# When the first arrival overshoots: an open-ended lossy line

**Lecturer:** A step $V_0$ drives an initially uncharged wire through a resistance $R_s$; the far end, at length $\ell$, is open. Per unit length the wire has constant series resistance $R$, series inductance $L$ and shunt capacitance $C$, with no shunt conductance. Let $Z_0=\sqrt{L/C}$ and $T=\ell\sqrt{LC}$. The claim is that the far-end voltage jumps at time $T$ to
$$hV_0,\qquad h=\frac{2Z_0}{Z_0+R_s}\,e^{-R\ell/(2Z_0)} .$$

**Student:** That's five parameters. How do I see any scaling in it?

**Lecturer:** Count dimensions. $R_s,R,\ell,L,C$ are built from ohm, metre and second, so two independent groups remain:
$$a=\frac{R_s}{Z_0},\qquad b=\frac{R\ell}{Z_0}.$$
The relative height $h$ can depend on nothing else. $L$ and $C$ enter through their ratio, and $R$ and $\ell$ through their product.

**Student:** But $R/(2Z_0)$ is the low-loss attenuation. Your wire has $R=$ 25 Ω/mm, $\ell=$ 2 mm and $Z_0=$ 70 Ω. That makes $R\ell=$ 50 Ω, which isn't small beside $Z_0$.

**Lecturer:** The front doesn't need low loss. Take the Laplace transform with variable $s$ and set $p=sT$. The telegrapher equations give the ratio of far-end to source voltage
$$H=\frac{1}{\cosh\theta+(a/z)\sinh\theta},\quad \theta=\sqrt{p(p+b)},\quad z=\sqrt{1+b/p}.$$
Writing the denominator in exponentials, the part that arrives first is $2e^{-\theta}/(1+a/z)$. The remaining terms start at $3T$ or later. A jump is set by $p\to\infty$, where
$$\theta=p+\frac b2-\frac{b^2}{8p}+\dots,\qquad z=1+\frac{b}{2p}+\dots$$
The factor $e^{-p}$ is the delay $T$, and what remains is
$$h=\frac{2e^{-b/2}}{1+a}.$$
At large $p$ the inductive term $sL$ outweighs $R$, whatever the value of $b$.

**Student:** And the final value?

**Lecturer:** As $p\to0$, $H\to1$, so the voltage settles at $V_0$. The front exceeds it if $h>1$:
$$\ln(1+a)+\frac b2<\ln2
\quad\Longleftrightarrow\quad
R\ell<2Z_0\ln\frac{2Z_0}{Z_0+R_s}.$$
Reflection at the open end supplies $\ln 2$; the driver and the wire spend it. Since $b>0$, the condition requires $a<1$, that is, $R_s<Z_0$.

## Small and large parameters

**Student:** Then show me the limits, one parameter at a time.

**Lecturer:** Start with the driver, at fixed $b$:
$$h=2e^{-b/2}(1-a+\dots)\ \ (a\ll1),\qquad h=\frac{2e^{-b/2}}{a}\left(1-\frac1a+\dots\right)\ \ (a\gg1).$$
The leading forms meet at $a=1$, or $R_s=Z_0$.

Next, the length or the resistance per length, at fixed $a$:
$$h=\frac{2}{1+a}\left(1-\frac b2+\frac{b^2}{8}-\dots\right)\ \ (b\ll1).$$
For large $b$ the exponential stands as it is, and $h\to0$. The changeover scale is $b=2$, or $\ell=2Z_0/R$, which is 5.60 mm here.

Finally, the impedance, at fixed $R_s$ and $R\ell$:
$$h=2\left(1-\frac{R_s+R\ell/2}{Z_0}+\dots\right)\ \ (Z_0\to\infty),$$
$$h=\frac{2Z_0}{R_s}e^{-R\ell/(2Z_0)}\left(1-\frac{Z_0}{R_s}+\dots\right)\ \ (Z_0\to0).$$
The first correction reaches one at $Z_0=R_s+R\ell/2$, here 40 Ω. Changing $L$ or $C$ alone moves $h$ through $Z_0\propto L^{1/2}C^{-1/2}$.

**Student:** Those are limits of the height. I care about the threshold.

**Lecturer:** The critical loss is $b_c=2\ln[2/(1+a)]$. Expand it at its two ends:
$$b_c=2\ln2-2a+a^2-\dots\quad(a\to0),$$
$$b_c=(1-a)+\tfrac14(1-a)^2+\dots\quad(a\to1).$$
Because $b_c''=2/(1+a)^2>0$, the curve lies above both of its tangents, $2\ln2-2a$ and $1-a$. The larger tangent is therefore the closer one. They cross at $a=2\ln2-1=$ 0.386: below that the strong-driver form is better, above it the near-matched form.

**Student:** So a tangent gives me a safe rule?

**Lecturer:** Yes. If $b<1-a$, then $b<b_c$. In ohms,
$$R_s+R\ell<Z_0$$
guarantees that the front exceeds $V_0$. It is sufficient, not necessary.

## The global wire

**Student:** Put in the driver, $R_s=$ 15 Ω.

**Lecturer:** Here are the values for this wire.

| Quantity | Value |
|---|---|
| $a=R_s/Z_0$ | 0.214 |
| $b=R\ell/Z_0$ | 0.714 |
| Driver's share, $\ln(1+a)$ | 0.194 |
| Wire's share, $b/2$ | 0.357 |
| Available, $\ln2$ | 0.693 |
| Front height $h$ | 1.15 |
| Critical $R\ell$ | 69.9 Ω |
| Critical length at this driver | 2.79 mm |
| Critical $R_s$ at this length | 28.0 Ω |
| Critical $Z_0$ at these resistances | 55.2 Ω |

The front stands 15.2 % above the final value. The safe rule agrees: $R_s+R\ell=$ 65 Ω is below $Z_0$.

The safe rule's line $b=1-a$ runs below the critical loss $b_c$ until the two meet at $a=1$. Both are plotted against $a$, and your wire is the point at $a=$ 0.214, $b=$ 0.714, under the line and so under the curve as well. Between line and curve the safe rule fails, yet the front still exceeds $V_0$.

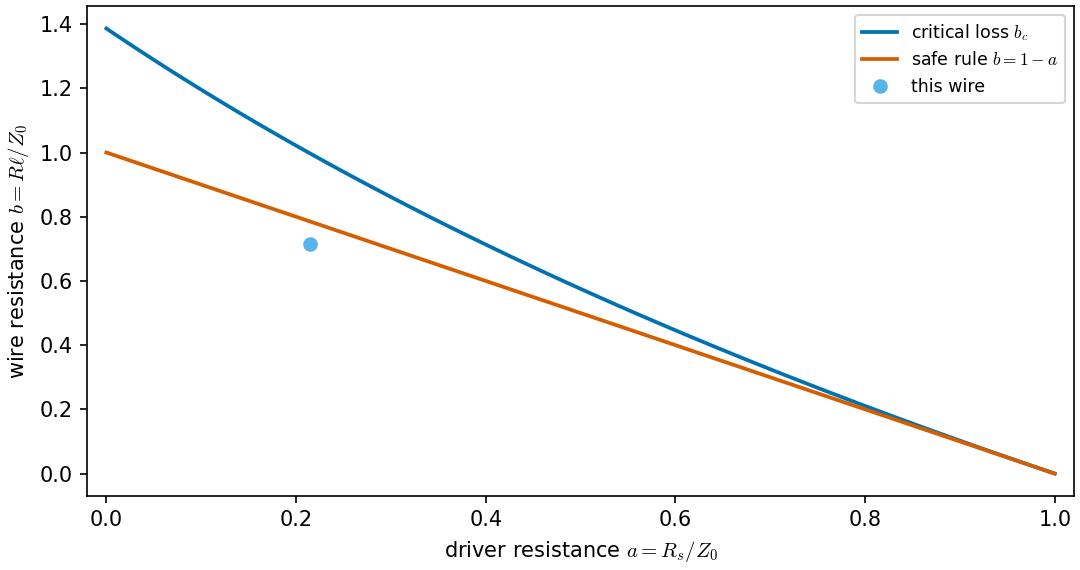

**Student:** Which matters more here, the driver or the wire?

**Lecturer:** Their shares are equal when $b=2\ln(1+a)$, at a length of 1.09 mm. Your wire is longer, so its resistance spends more than the driver does.

**Student:** What if I shrink the cross-section?

**Lecturer:** Scale all transverse dimensions, spacings included, by $k$. Keep the resistivity, the dielectric and $R_s$ fixed, and let the current density be uniform over each conductor. Then $L$ and $C$ per length stay the same while $R\propto k^{-2}$, so the critical length scales as $k^2$. At your length the front drops to $V_0$ when $k=$ 0.846.

## What a failed condition means

**Student:** Then if the inequality fails, there's no overshoot, and I can stop worrying.

**Lecturer:** That doesn't follow. Keep the $1/p$ terms in the first arrival. They give the slope just behind the front:
$$\frac{1}{V_0}\frac{dV}{dt}\bigg|_{T^+}=\frac hT\left[\frac{b^2}{8}+\frac{ab}{2(1+a)}\right].$$
For $b>0$ this is positive. Your wire starts climbing at a rate of 0.146 $V_0$ per delay $T$.

**Student:** So at the threshold itself...

**Lecturer:** The front lands exactly on $V_0$, the strict inequality fails, and the voltage still rises above $V_0$ immediately afterwards. The condition $h>1$ is sufficient for overshoot. It is necessary for overshoot *by the front itself*, and $R_s<Z_0$ has that same restricted meaning.